# Two crossings, one critical thickness

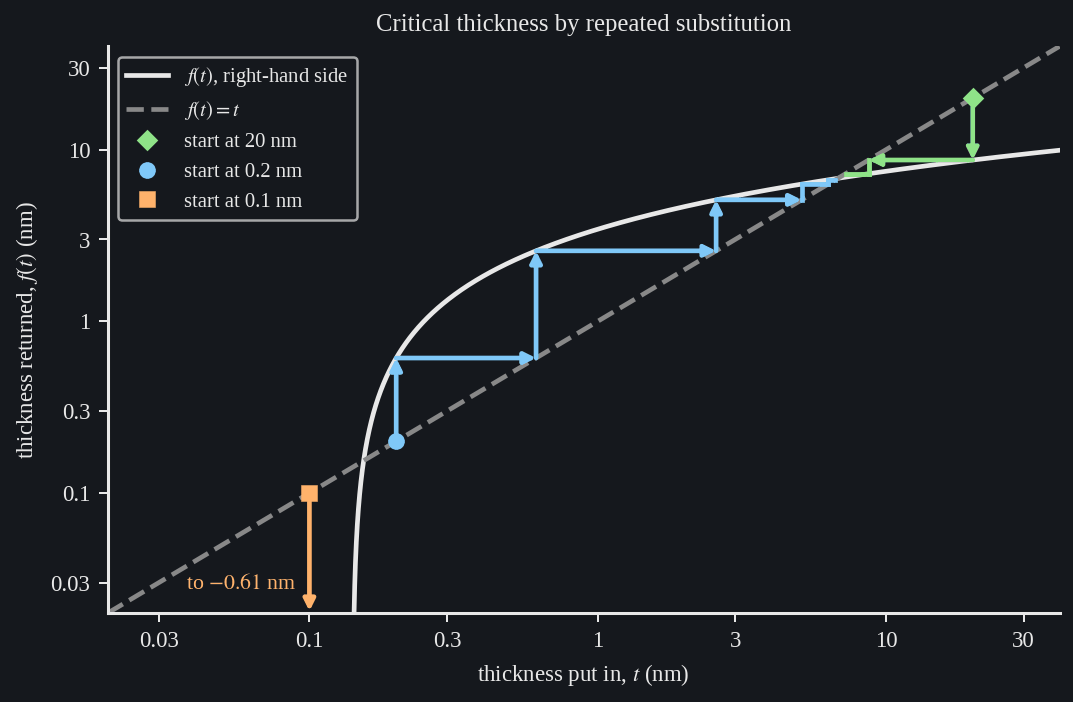

A thin silicon-germanium layer, squeezed by 1.27% to fit its silicon substrate, can relax by forming dislocations. In equilibrium, this pays once the layer reaches a critical thickness, which satisfies $t=f(t)$ with

$$f(t)=k\left[\ln\frac{t}{b}+1\right],\qquad k=1.76\ \text{nm},\quad b=0.384\ \text{nm}.$$

Here $b$ is the length of the dislocation's Burgers vector, its atomic-scale slip step, and $k$ collects the strain and rough elastic constants of the layer. The unknown $t$ also sits inside the logarithm, so the equation is solved by substitution: put in a thickness, take the one returned, put that in again. On the figure, a vertical move evaluates $f$, and a horizontal move to the dashed line feeds the result back.

**Your task.** The white curve meets the dashed line twice. Using only the shapes, decide which crossing attracts the substitutions and which repels them. Then decide which one is the critical thickness.

## The line of reasoning

**Follow the paths.** The blue and green paths start on opposite sides of the upper crossing and close in on it. The blue path also starts just to the right of the lower crossing, and leaves it. The orange start, on the other side, is thrown downwards to a negative thickness. Its logarithm does not exist, so the procedure stops. The upper crossing attracts; the lower one repels.

**Find the reason in the slopes.** Close to a crossing, each substitution multiplies the remaining error by the slope of $f$, which is $k/t$. Compare the white curve with the dashed line, whose slope is 1. At the upper crossing the white curve is flatter, so errors shrink. Read the thickness there and divide it into 1.76 nm: about a quarter of the error survives each round. At the lower crossing, near 0.15 nm, the same division gives roughly 12, so even a tiny error soon becomes a large one.

The logarithmic axes do not spoil this comparison. They show relative changes, and at a crossing input and output are equal, so the relative slope is the ordinary slope.

**Now bring in the forces.** The misfit strain drives a dislocation with a force proportional to $t$. The dislocation's line tension resists, in proportion to $f(t)$ on the same scale. Where white lies above dashed, resistance wins; where it lies below, the strain wins. A growing layer moves to the right, so its critical thickness must be where white passes from above to below. Only the upper crossing does that.

To pass from above to below, the rising white curve has to be flatter than the dashed line. That is also the condition for attraction, so here the physical solution is the one that substitution finds.

The lower crossing lies at less than half of $b$, where a formula that treats the crystal as a continuous solid has no meaning. Even the upper one is an equilibrium limit: layers grown at low temperature can stay dislocation-free well beyond it, because dislocations form slowly.